# Growth before collapse of a diffusing conductive filament

The conductive filament considered here is a region of an oxide rich in oxygen vacancies. When the vacancies diffuse outwards, the profile becomes wider and its centre becomes poorer. This guide derives which of the two effects wins at the edge of the conducting region, and when that region disappears. At each **Pause**, write down your prediction before reading on.

## Premises and notation

1. The filament is a straight cylinder across the film. The vacancy concentration $n(r,t)$ depends on the distance $r$ from the axis and on the time $t$, and no vacancies pass into the electrodes.
2. The film extends sideways without limit. Vacancies are neither created nor destroyed.
3. The temperature is uniform and constant and no voltage is applied. Transport is by Fick's law, with a constant, isotropic diffusion coefficient $D$.
4. At $t=0$ the profile is $n(r,0)=n_0\,e^{-r^2/a^2}$.
5. The oxide conducts where $n>n_c$, with a fixed threshold $n_c$.

Write $\rho=n_0/n_c$ and take $\rho>1$, so that a conducting region exists at the start. The letter $e$ is the base of natural logarithms.

## Step 1: the spreading profile

Conservation of vacancies and Fick's law give, in cylindrical symmetry,

$$\frac{\partial n}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right).$$

**Pause.** The initial profile is Gaussian. Which shape would you try at later times, and which of its parameters must depend on time?

Try a Gaussian whose height and squared width both vary:

$$n(r,t)=A(t)\,e^{-r^2/s(t)},\qquad A(0)=n_0,\quad s(0)=a^2.$$

The left side of the diffusion equation becomes

$$\frac{\partial n}{\partial t}=n\left(\frac{\dot A}{A}+\frac{r^2\dot s}{s^2}\right).$$

For the right side, $\partial n/\partial r=-(2r/s)\,n$, hence $r\,\partial n/\partial r=-(2r^2/s)\,n$. Differentiating once more and dividing by $r$ gives

$$\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)=D\,n\left(-\frac{4}{s}+\frac{4r^2}{s^2}\right).$$

The two sides must agree at every $r$. The terms in $r^2$ and the terms without $r$ therefore match separately:

$$\dot s=4D,\qquad \frac{\dot A}{A}=-\frac{4D}{s}=-\frac{\dot s}{s}.$$

The first equation gives $s=a^2+4Dt$. The second says that $As$ is constant, and its initial value is $n_0a^2$. Therefore

$$n(r,t)=\frac{n_0a^2}{a^2+4Dt}\,\exp\left(-\frac{r^2}{a^2+4Dt}\right).$$

This function is bounded and has the required initial values. Bounded solutions of the diffusion equation in the plane are uniquely fixed by bounded, continuous initial data, so this is the solution sought.

## Step 2: the conducting radius

**Pause.** The concentration falls steadily with $r$. What shape is the conducting region, and what condition locates its edge?

The region is a disc around the axis, and $n=n_c$ at its edge $r=r_c$. Setting the profile equal to $n_c$ gives

$$e^{-r_c^2/s}=\frac{n_c s}{n_0a^2}.$$

Taking logarithms and multiplying by $-s$,

$$r_c^2=(a^2+4Dt)\,\ln\left[\frac{n_0a^2}{n_c(a^2+4Dt)}\right].$$

With the dimensionless variable $u=s/a^2=1+4Dt/a^2$, this is

$$\frac{r_c^2}{a^2}=u\ln\frac{\rho}{u}.$$

The variable $u$ starts at 1 and increases in proportion to the elapsed time. The formula describes a disc of nonzero radius as long as $u<\rho$.

## Step 3: growth or shrinkage

**Pause.** The factor $u$ rises and the logarithm falls. Will the radius first grow for every $\rho>1$?

Differentiate the product:

$$\frac{d}{du}\left(u\ln\frac{\rho}{u}\right)=\ln\frac{\rho}{u}-1.$$

The term $\ln(\rho/u)$ comes from the widening of the profile. The term $-1$ comes from the dilution of its centre. Since $du/dt=4D/a^2$,

$$\frac{d(r_c^2)}{dt}=4D\left(\ln\frac{\rho}{u}-1\right).$$

At the start $u=1$, and the rate is $4D(\ln\rho-1)$. The second derivative with respect to $u$ is $-1/u$, which is negative, so the rate decreases throughout. Two cases follow.

**Strong filament, $\rho>e$.** The initial rate is positive. The radius grows until the rate vanishes at $u=\rho/e$, and it shrinks afterwards. At the peak the logarithm equals 1, so

$$r_{c,\max}^2=\frac{n_0a^2}{e\,n_c},\qquad t_{\mathrm{peak}}=\frac{a^2}{4D}\left(\frac{\rho}{e}-1\right).$$

**Weak filament, $1<\rho\le e$.** The initial rate is zero or negative, and it becomes more negative later. The radius shrinks at all times $t>0$ up to collapse, and its largest value is the initial one, $r_c(0)=a\sqrt{\ln\rho}$.

## Step 4: collapse

**Pause.** Where does the concentration cross the threshold last?

It does so on the axis, where $n$ is largest. The central concentration is $n_0/u$, which reaches $n_c$ when $u=\rho$. Solving $1+4Dt/a^2=\rho$ gives the collapse time

$$t_c=\frac{a^2}{4D}\left(\frac{n_0}{n_c}-1\right).$$

From then on no point satisfies $n>n_c$. This result holds for strong and weak filaments alike, because the argument uses no more than $\rho>1$.

Only the two curves with $\rho>e$ rise before they fall to zero. The plot shows $r_c^2/a^2$ against the scaled time $4Dt/a^2$, with $\rho$ fixed at 2, $e$, 5 or 8 along each curve; the value zero after collapse means that no conducting region is left. The borderline curve $\rho=e$ starts out level, and a larger $\rho$ brings a later collapse.

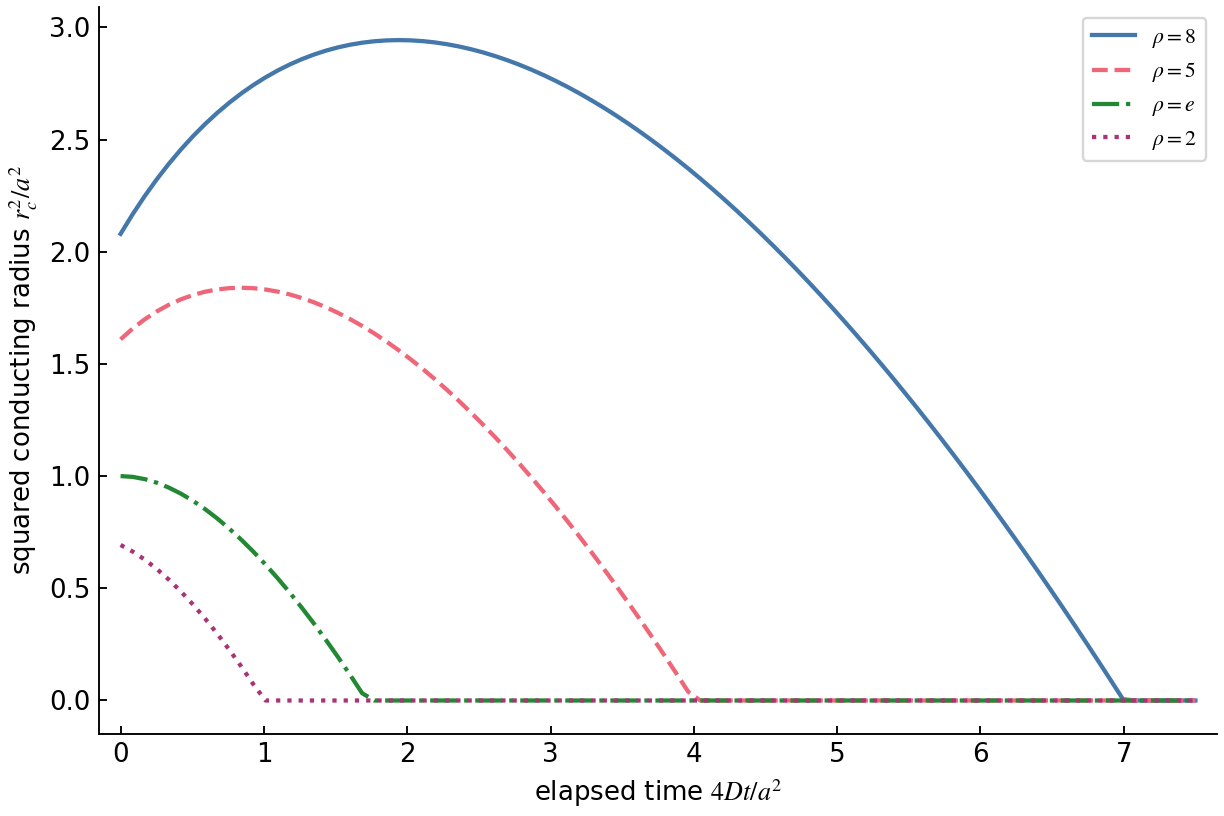

## Step 5: what the radius conceals

**Pause.** While a strong filament grows, does the number of vacancies inside its conducting disc grow too?

Count them per unit length of filament:

$$N_c=\int_0^{r_c}n\,2\pi r\,dr=\pi n_0a^2\left(1-e^{-r_c^2/s}\right).$$

The edge condition of Step 2 states that $e^{-r_c^2/s}=u/\rho$. Hence

$$N_c=\pi a^2n_c(\rho-u),\qquad \frac{dN_c}{dt}=-4\pi Dn_c.$$

The number falls at a constant rate from the start until collapse, even while the disc grows. A growing radius is therefore no sign that the filament is gaining vacancies.

## Numerical illustration: a weak filament

Consider a model HfO₂ film at 500 K containing a filament with $n_0/n_c=$ 2. Let the diffusion coefficient follow the Arrhenius law

$$D=D_0\,e^{-E_a/(k_BT)},$$

with an assumed prefactor $D_0$ of 10⁻³ cm²/s and an assumed activation energy $E_a$ of 1.5 eV. The initial width parameter $a$ is assumed to be 2 nm. The results below belong to this model.

**Pause.** Does this filament grow before it collapses?

It does not. Here $\ln\rho=$ 0.693, which is below 1, so the filament is weak in the sense of Step 3. The formula for $t_{\mathrm{peak}}$ would give a negative time, so the peak it describes does not occur after the start.

The diffusion coefficient is 7.60 × 10⁻¹⁹ cm²/s, and the collapse time is

$$t_c=\frac{a^2}{4D}(\rho-1),$$

which evaluates to 1.32 × 10⁴ s. To follow the radius, insert $u=1+(\rho-1)\,t/t_c$ into $r_c=a\sqrt{u\ln(\rho/u)}$:

| $t/t_c$ | Time (s) | Conducting radius (nm) |
|---|---|---|
| 0 | 0 | 1.67 |
| 1/4 | 3290 | 1.53 |
| 1/2 | 6580 | 1.31 |
| 3/4 | 9870 | 0.967 |
| 1 | 1.32 × 10⁴ | 0 |

At half the collapse time the conducting disc holds half of its initial number of vacancies, by the linear law of Step 5. Its area is still 62.3 percent of the initial area. The weak filament thus loses area more slowly than vacancies over the first half of its life, but it shrinks from the first moment and collapses after 1.32 × 10⁴ s.